One filter, one duct: how fan power follows airflow

A filter and a duct in series, fed by one fan, form a closed air loop. What happens to the fan power when the air speed at the filter face is set back from 0.45 m/s by day to 0.30 m/s at night?

Step 1. Set up the model

Let Q > 0 be the volume flow. Both elements carry the same Q, and their pressure losses, counted positive, add:

filter loss = aQ
duct loss = bQ²
Δp = aQ + bQ²

The coefficients a > 0 and b > 0 are constant, the air has constant density, and the flow is steady. The fan therefore supplies a pressure rise equal to Δp. Its efficiency η is the air power QΔp divided by the shaft power P, and it is constant too. Hence

P = QΔp/η = (aQ² + bQ³)/η.

Pause and predict: if the filter acted alone, which power of Q would P follow? And if the duct acted alone?

With b = 0, P is proportional to Q². With a = 0, it is proportional to Q³. With both present, P is a sum of two powers, so its exponent has to be defined locally.

Step 2. Find the local exponent

Define n = d ln P/d ln Q = (Q/P) dP/dQ. A small relative change dQ/Q then changes the power by dP/P = n dQ/Q.

Pause and predict: will η appear in n?

It cancels, because it is a constant factor in P:

n = (2aQ² + 3bQ³)/(aQ² + bQ³)
  = (2a + 3bQ)/(a + bQ)
  = 2 + bQ/(a + bQ).

The last fraction is the duct's share of the total pressure loss, since bQ²/(aQ + bQ²) = bQ/(a + bQ). It lies between 0 and 1, so 2 < n < 3. For fixed a and b, n tends to 2 as Q → 0 and to 3 as Q → ∞.

Step 3. Put in numbers

Take an assumed filter face area of 1 m², an assumed efficiency of 0.6, and assumed daytime losses of 120 Pa in the filter and 180 Pa in the duct. The results below belong to this model system.

With uniform face speed v, the flow is Q = (face area) · v. This gives 0.450 m³/s by day and 0.300 m³/s at night. The daytime losses fix the coefficients:

a = 267 Pa s/m³
b = 889 Pa s²/m⁶

Pause and predict: the duct has the larger loss by day. Does it still have the larger loss at night?

The filter loss falls in proportion to Q, to 80 Pa. The duct loss falls in proportion to Q², to 80 Pa. At night the two are equal, so the duct's share is 1/2.

           Shaft power        Local exponent n
Day        225 W             2.60
Night      80 W            2.50

Step 4. Solve the whole setback in closed form

Let r be the night flow divided by the day flow, here 0.667, and let s be the duct's share of the daytime loss, here 0.600. Dividing the night power by the day power gives

P(night)/P(day) = r²(1 − s + sr) = 0.356.

Pause and predict: suppose you used the daytime exponent for the whole setback. Would your estimate of the night power be too high or too low?

The single exponent m that joins the two operating points is defined by P(night)/P(day) = rᵐ. Taking logarithms,

m = 2 + ln(1 − s + sr)/ln r = 2.550.

Because n is the slope of ln P against ln Q, m is the average of n over ln Q between the two flows. Writing n = 3 − a/(a + bQ) shows that n rises with Q. The average must therefore lie between the end values:

n(night) < m < n(day).

Since r < 1, a larger exponent gives a smaller power. The daytime exponent predicts 78.4 W, which is too low compared with 80 W.

Step 5. Compare with the general statement

Start from the same daytime power and apply the two limiting laws to the same setback:

Filter alone, exponent 2: 100 W
Filter and duct: 80 W
Duct alone, exponent 3: 66.7 W

The two-element result lies between the limits, as 2 < m < 3 requires.

Last check: at which flow is the local exponent halfway between the limits?

Setting bQ/(a + bQ) = 1/2 gives Q = a/b = 0.300 m³/s. This is the night flow of the model, and the general formula returns the tabulated night exponent, n = 5/2.

The plot below shows the local exponent n against the volume flow Q on a logarithmic axis, with a = 267 Pa s/m³ and b = 889 Pa s²/m⁶ held fixed. The curve climbs from near the filter limit, 2, to near the duct limit, 3. The night point sits halfway between them, and the day point lies a little higher on the same curve.

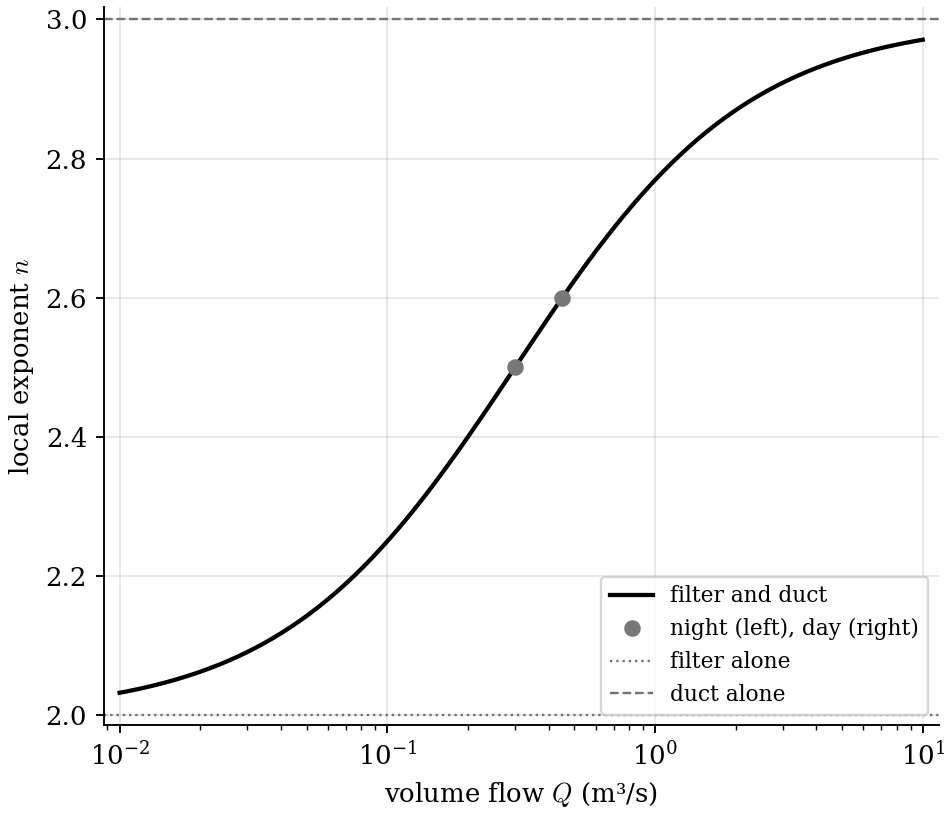

